# Surface-wave efficiency is not total efficiency: a short printed dipole at 24 GHz

A short horizontal strip dipole lies on a grounded slab of thickness $h$ = 127 µm, a model of an alumina substrate with assumed permittivity $\varepsilon_r$ = 10. Slab and ground plane are lossless. The strip has assumed length $l$ = 0.5 mm, width $w$ = 0.1 mm and surface resistance $R_s$ = 0.05 Ω, and its current $I$ is uniform over length and width. Phasors are peak values with time factor $e^{j\omega t}$. Let $k_0=\omega/c$, $t=k_0h$ and $\eta_0=\sqrt{\mu_0/\varepsilon_0}$. Results are to leading order in $t$, with $t\sqrt{\varepsilon_r}\ll1$ and $k_0l\ll1$.

## Wrong attempt

**This attempt is wrong.** The dipole delivers power $P_{sp}$ to space and $P_{sw}$ to the TM$_0$ surface wave, so the input power is

$$P_{in}=P_{sp}+P_{sw}.$$

The total efficiency is then

$$e=\frac{1}{1+\rho},\qquad \rho=\frac{3\pi}{4}\,t\,\frac{(1-1/\varepsilon_r)^3}{c_1},\qquad c_1=1-\frac1{\varepsilon_r}+\frac{2}{5\varepsilon_r^2}.$$

With $t$ = 0.0639, the wrong answer is $e$ = 89%.

## Symptom

As $h\to0$, this $e$ tends to 1. But the ground plane then shorts the tangential field at the strip, so $P_{sp}$ and $P_{sw}$ vanish at fixed $I$. The strip still dissipates power, so the total efficiency must tend to 0.

## Faulty line

The line $P_{in}=P_{sp}+P_{sw}$ omits the ohmic power $P_\Omega$. The ratio $1/(1+\rho)$ is the surface-wave efficiency $P_{sp}/(P_{sp}+P_{sw})$.

## Mended derivation

Fourier transforming the current and integrating over azimuth gives

$$P_{sp}+P_{sw}=\frac{|Il|^2}{8\pi}\,\mathrm{Re}\int_0^\infty (Z_{TM}+Z_{TE})\,k_\rho\,dk_\rho .$$

Each $Z$ is the air impedance in parallel with that of the shorted slab.

**Space wave.** Put $k_\rho=k_0\sin\theta$ and $u=\cos\theta$. The air impedances are $\eta_0u$ (TM) and $\eta_0/u$ (TE). The slab impedances are $j\eta_0t[1-(1-u^2)/\varepsilon_r]$ and $j\eta_0t$. To leading order,

$$P_{sp}=\frac{\eta_0k_0^2|Il|^2t^2}{8\pi}\int_0^1\left[\left(1-\frac{1-u^2}{\varepsilon_r}\right)^2+u^2\right]du=\frac{\eta_0k_0^2|Il|^2t^2c_1}{6\pi}.$$

**Surface wave.** For $k_\rho=k_0\sqrt{1+a^2}$ the TM air impedance is $-j\eta_0a$. Near the pole the slab impedance is $j\eta_0X$, with $X=t(1-1/\varepsilon_r)$. The TM integrand becomes $-j\eta_0k_0^2a^2X/(X-a)\,da$. Vanishing slab loss replaces $X$ by $X-j0$, and the pole contributes $\pi\eta_0k_0^2X^3$:

$$P_{sw}=\frac{\eta_0k_0^2|Il|^2t^3}{8}\left(1-\frac1{\varepsilon_r}\right)^3.$$

Hence $P_{sw}/P_{sp}=\rho$. No other surface wave propagates, because $t\sqrt{\varepsilon_r-1}<\pi/2$.

**Ohmic loss.** The strip resistance is $R_\Omega=R_sl/w$, so $P_\Omega=\tfrac12R_\Omega|I|^2$. Therefore

$$e_{tot}=\frac{P_{sp}}{P_{sp}+P_{sw}+P_\Omega}=\frac{1}{1+\rho+\dfrac{3\pi R_s}{\eta_0c_1k_0^4h^2lw}} .$$

The last term grows as $h^{-2}$, which gives the required limit $e_{tot}\to0$.

Slab thickness $h$ is varied in the plot of both efficiencies, with the frequency fixed at 24 GHz, $\varepsilon_r$ = 10, $l$ = 0.5 mm, $w$ = 0.1 mm and $R_s$ = 0.05 Ω. As the slab gets thinner, the surface-wave efficiency $1/(1+\rho)$ rises slightly and levels off, while $e_{tot}$ falls nearly as $h^2$, so the gap between them widens.

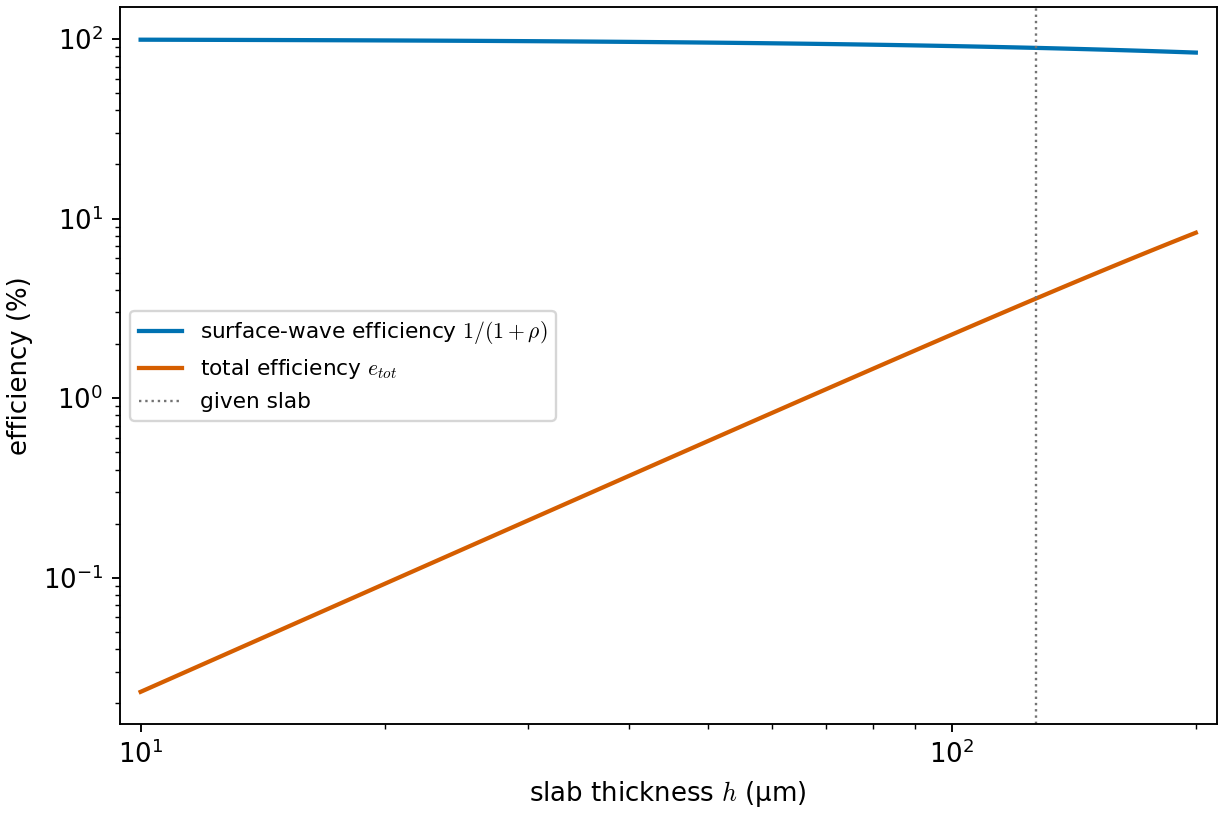

## Size of the error

Dividing each power by $|I|^2/2$ gives its resistance:

| Channel | Resistance (Ω) |
|---|---|
| Space wave | 0.0093 |
| Surface wave | 0.0011 |
| Strip loss | 0.25 |

Strip loss exceeds the other two combined. The model's total efficiency is **3.6%**, against the wrong 89%. The slip overstates it by a factor of 25, or 14 dB.